Appendix. Free spherical Dirac waves normalised on the energy scale

1. Conventions and result

We set ħ = c = 1 until Section 5. The free Hamiltonian is H = −iα·∇ + βm, with m > 0, in the Dirac representation. For a spinor with upper pair ψ₊ and lower pair ψ₋, the equation Hψ = Eψ reads

(E − m)ψ₊ = −iσ·∇ψ₋,   (E + m)ψ₋ = −iσ·∇ψ₊,   (1)

where σ denotes the Pauli matrices. We take E > m and p = √(E² − m²) > 0. The position is x = rn, with n a unit vector, and ρ = pr. Primes label a second state, not a derivative.

Each nonzero integer κ fixes a total angular momentum j = |κ| − 1/2 and an orbital angular momentum l, with l = κ for κ > 0 and l = −κ − 1 for κ < 0. In both cases l(l + 1) = κ(κ + 1). With s = sgn κ, the orbital angular momentum belonging to −κ is l̄ = l − s. The spinor harmonics with projection μ of J = L + σ/2 are the two-component columns

Ω_κμ = ( −s √[(κ + 1/2 − μ)/(2κ + 1)] Y_l^(μ−1/2),  √[(κ + 1/2 + μ)/(2κ + 1)] Y_l^(μ+1/2) ),   (2)

where the spherical harmonics Y have Condon–Shortley phases. They form a complete orthonormal set of two-spinors on the unit sphere. The index μ is dropped where it stays fixed. From σ·L = J² − L² − 3/4,

σ·L Ω_κ = −(κ + 1) Ω_κ.   (3)

The operator σ·n commutes with J and reverses parity, so it maps Ω_κ to a multiple of Ω_−κ, with a factor independent of μ. For μ = 1/2 and n along the positive z axis, (2) gives Ω_κ = (−s √(|κ|/4π), 0). This column is unchanged by σ_z and changes sign with κ. Hence

σ·n Ω_κ(n) = −Ω_−κ(n).   (4)

We seek the solutions that are regular at the origin, have the form

ψ_Eκμ(x) = (1/r) ( G(r) Ω_κ(n),  iF(r) Ω_−κ(n) ),   (5)

and obey

∫ ψ†_Eκμ ψ_E′κ′μ′ d³x = δ(E − E′) δ_κκ′ δ_μμ′.   (6)

The overall phase is fixed by requiring G > 0 just outside the origin. In terms of the spherical Bessel functions j_l, both routes below give

G = √[(E + m)/(πp)] pr j_l(pr),
F = sgn(κ) √[(E − m)/(πp)] pr j_l̄(pr).   (7)

2. Route A: radial equations and a boundary term

H commutes with J and with parity, which is β times spatial inversion. In a simultaneous eigenstate the two pairs therefore share j and μ and have opposite orbital parity, which is the form (5).

The product rule for Pauli matrices gives (σ·n)(σ·∇) = ∂/∂r − σ·L/r. Multiplying by σ·n and using (3) and (4), we find

−iσ·∇ [(G/r) Ω_κ] = (i/r)(dG/dr + κG/r) Ω_−κ.   (8)

Applying (8) for κ and for −κ turns (1) into

dG/dr + κG/r = (E + m)F,
dF/dr − κF/r = −(E − m)G.   (9)

Elimination of F leaves

d²G/dr² + [p² − l(l + 1)/r²] G = 0,   (10)

whose independent solutions are ρ j_l(ρ) and ρ y_l(ρ), with y_l the spherical Neumann function. For f = j or y, the Bessel recurrences are df_l/dρ + (l + 1)f_l/ρ = f_(l−1) and df_l/dρ − l f_l/ρ = −f_(l+1). The first applies to κ = l and the second to κ = −l − 1, and they combine into

(d/dρ + κ/ρ)[ρ f_l(ρ)] = s ρ f_l̄(ρ).   (11)

By (9) and (11), the Neumann solution has G ∝ r^(−l) and F ∝ r^(−l̄) near the origin. The larger of l and l̄ is |κ| ≥ 1, so G² + F² grows as r^(−2|κ|) and is not integrable there. We reject this solution. For κ = −1 it is the lower component that excludes it, since ρ y₀ = −cos ρ is finite. There remains

G = A ρ j_l(ρ),   F = s A λ ρ j_l̄(ρ),   λ = p/(E + m),   (12)

with a constant A > 0.

Orthogonality in κ and μ follows from that of the spinor harmonics. To find A, take two solutions with the same κ and energies E and E′, and define W = GF′ − FG′. When W is differentiated with the help of (9), the terms in κ and m cancel:

dW/dr = (E − E′)(GG′ + FF′).   (13)

The functions (12) vanish at r = 0, so the overlap inside a sphere of radius R is a boundary term,

∫₀ᴿ (GG′ + FF′) dr = W(R)/(E − E′).   (14)

At large R, ρ j_l(ρ) approaches sin θ, with θ = pR − lπ/2. Likewise s ρ j_l̄(ρ) approaches s sin(θ + sπ/2) = cos θ. Therefore

W(R) = (AA′/2) [ (λ + λ′) sin((p − p′)R) + (λ′ − λ) sin(θ + θ′) ] + O(1/R).   (15)

We now integrate (14) over E′ against a smooth test function with compact support in E′ > m, and let R → ∞.

The second term of (15) carries the smooth factor (λ′ − λ)/(E − E′) and drops out by the Riemann–Lebesgue lemma. For the remainder, note that ρ j_l(ρ) consists of sin ρ and cos ρ multiplied by polynomials in 1/ρ. The remainder thus has an E′-derivative that stays bounded as R grows, and it vanishes at E′ = E. Its quotient by E − E′ is bounded and tends to zero for E′ ≠ E, so it drops out by dominated convergence.

In the first term, Dirichlet's limit sin((p − p′)R)/(p − p′) → πδ(p − p′) gives

sin((p − p′)R)/(E − E′) → π (dp/dE) δ(p − p′) = π δ(E − E′).

The overlap is consequently πA²λ δ(E − E′). Condition (6) requires

A² = 1/(πλ) = (E + m)/(πp),   A²λ² = λ/π = (E − m)/(πp),

and (12) becomes (7).

3. Route B: superposition of plane waves

For a plane wave of momentum k = pu, with u a unit vector, H becomes the matrix α·k + βm. It is Hermitian and traceless and its square is E², so the eigenvalue +E occurs twice. Define the matrix with four rows and two columns

U(k) = ( a·1,  b σ·u ),   a = √[(E + m)/(2E)],   b = √[(E − m)/(2E)],   (16)

whose two blocks stand one above the other. The relations pb = (E − m)a, pa = (E + m)b and (σ·u)² = 1 give (α·k + βm)U = EU. Since a² + b² = 1, also U†U = 1. The columns of U are thus an orthonormal basis of the positive-energy eigenspace.

Any superposition of these plane waves over the directions u solves Hψ = Eψ. We choose a spinor harmonic of the momentum direction as the amplitude:

ψ(x) = C (2π)^(−3/2) ∫ d²u exp(ipu·x) U(pu) Ω_κ(u).   (17)

Here d²u is the element of solid angle. The integrand is bounded and the domain is compact, so ψ is finite everywhere, including the origin.

The constant C can be found before the integral is done. In the unitary Fourier convention, (17) has the momentum amplitude

φ(k) = C p⁻² δ(|k| − p) U(k) Ω_κ(u).

Plancherel's theorem, U†U = 1 and the orthonormality of the spinor harmonics give

∫ ψ†ψ′ d³x = ∫ φ†φ′ d³k = |C|² p⁻² δ(p − p′) δ_κκ′ δ_μμ′.   (18)

Because dE/dp = p/E, we have δ(p − p′) = (p/E) δ(E − E′). Condition (6) then requires |C|² = pE, and we choose C = i^(−l) √(pE).

Identity (4) holds for any unit vector, and so for u. The spinor in the integrand of (17) is therefore

U(pu) Ω_κ(u) = ( a Ω_κ(u),  −b Ω_−κ(u) ).

Its upper pair contains spherical harmonics of degree l, and its lower pair those of degree l̄. Rayleigh's expansion of the plane wave gives, for any degree L and order M,

∫ d²u exp(iρu·n) Y_L^M(u) = 4π i^L j_L(ρ) Y_L^M(n).   (19)

With 4π(2π)^(−3/2) = √(2/π), the two pairs of (17) become

ψ₊ = √[p(E + m)/π] j_l(pr) Ω_κ(n),
ψ₋ = −i^(l̄−l) √[p(E − m)/π] j_l̄(pr) Ω_−κ(n).   (20)

Finally, l̄ − l = −s and i^(−s) = −is, so the phase of the lower pair is −i^(l̄−l) = is. Equation (20) thus has the form (5), and multiplication by r yields (7). The factor sgn κ, which came from the Bessel recurrences in Route A, comes here from the relative phase of two neighbouring partial waves.

4. What each route assumes

Both routes take a free particle in unbounded space, with m > 0 and E > m. Both use the Dirac representation, the phases (2) with their consequence (4), and the reading of (6) as an identity between distributions. The sign of F depends on these conventions: writing −iF in (5) would reverse it.

Route A uses rotational symmetry and parity to separate the variables. It imposes square integrability at the origin as a boundary condition, and it needs the recurrences and the limiting forms of the Bessel functions. A real central potential V(r) would replace E by E − V in (9) and cancel from (13), so the absence of a potential is used in (10) and in the solutions and asymptotic forms that follow from it. Since this route examines both solutions of (10), it also proves uniqueness: for given E, κ and μ, there is one locally square-integrable solution, up to a constant factor.

Route B uses translation invariance to diagonalise H in momentum space. It needs Plancherel's theorem and Rayleigh's expansion, and it uses no radial differential equation, recurrence or large-distance form. Regularity is a property of the integral (17), and the Neumann solution does not arise. This route also proves completeness in the positive-energy subspace. Every state of that subspace has a momentum amplitude U(k)χ(k) with some two-spinor χ, and on each sphere |k| = p the spinor χ can be expanded in the Ω_κμ. The state is then a superposition of the waves (17).

5. The s₁/₂ wave at the K-shell radius of lead

For κ = −1 we have l = 0 and l̄ = 1. With ħ and c restored, ρ = pr/ħ and (7) reads

G = √[(E + mc²)/(πħc·pc)] sin ρ,
F = −√[(E − mc²)/(πħc·pc)] (sin ρ/ρ − cos ρ).   (21)

Both functions have the dimension (energy × length)^(−1/2). Their ratio is F/G = −λ(1/ρ − cot ρ), with λ = pc/(E + mc²), and it starts from the origin as −λρ/3.

An electron of kinetic energy 100 keV has E = 611 keV, pc = 335 keV and λ = 0.299. We define the K-shell radius of Pb as r_K = a₀/Z, with a₀ the Bohr radius and Z = 82, so that r_K = 0.645 pm. The nucleus serves to set this length; its potential is not part of H, and the values below are those of the free wave.

The radial functions G and F of (21) are plotted against r for this kinetic energy of 100 keV, with horizontal lines at ±λA, where λA is the amplitude of F at large r. Near the origin G rises linearly, while F is negative and starts only as r². At r_K, therefore, G is already close to its first maximum, whereas |F| is still well below λA.

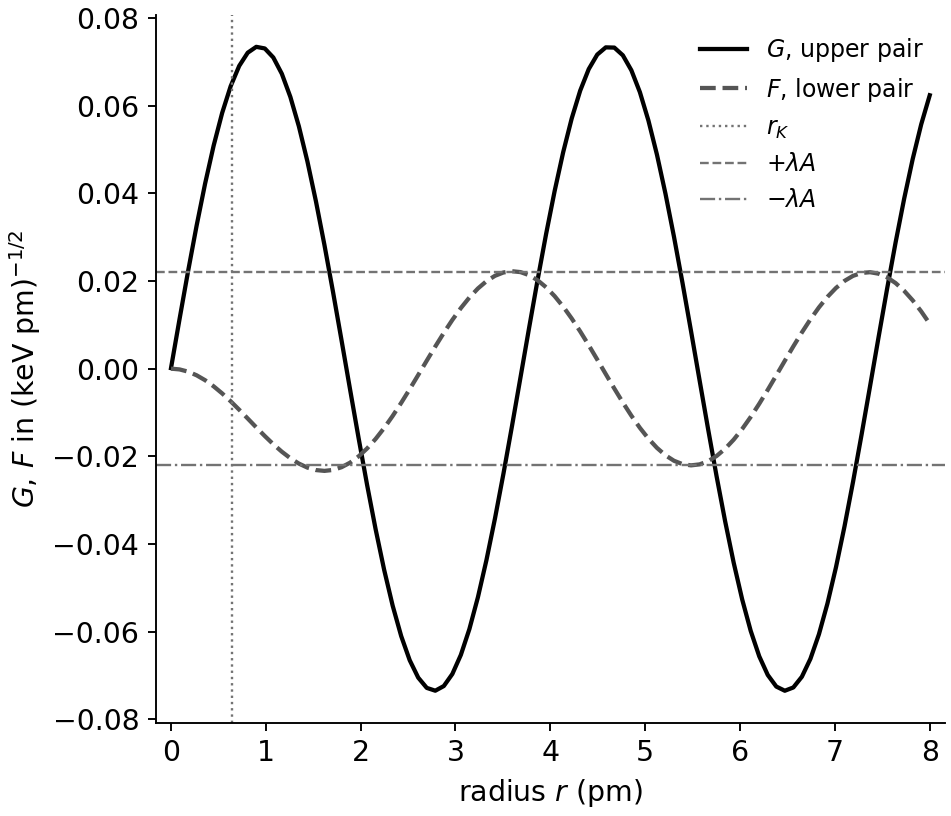

At r_K the argument is ρ = 1.10, and (21) gives

G = 0.0654 (keV pm)^(−1/2),   F = −0.00777 (keV pm)^(−1/2),   F/G = −0.119.

The lower pair carries the fraction F²/(G² + F²) = 1.39 % of the radial density at this radius. At large r, G and F oscillate in quadrature with amplitudes in the ratio 1 : λ, so the lower pair's fraction of the density averaged over a period is λ²/(1 + λ²) = (E − mc²)/(2E) = 8.18 %. Its fraction at the K-shell radius is smaller than this asymptotic value by a factor of 5.9.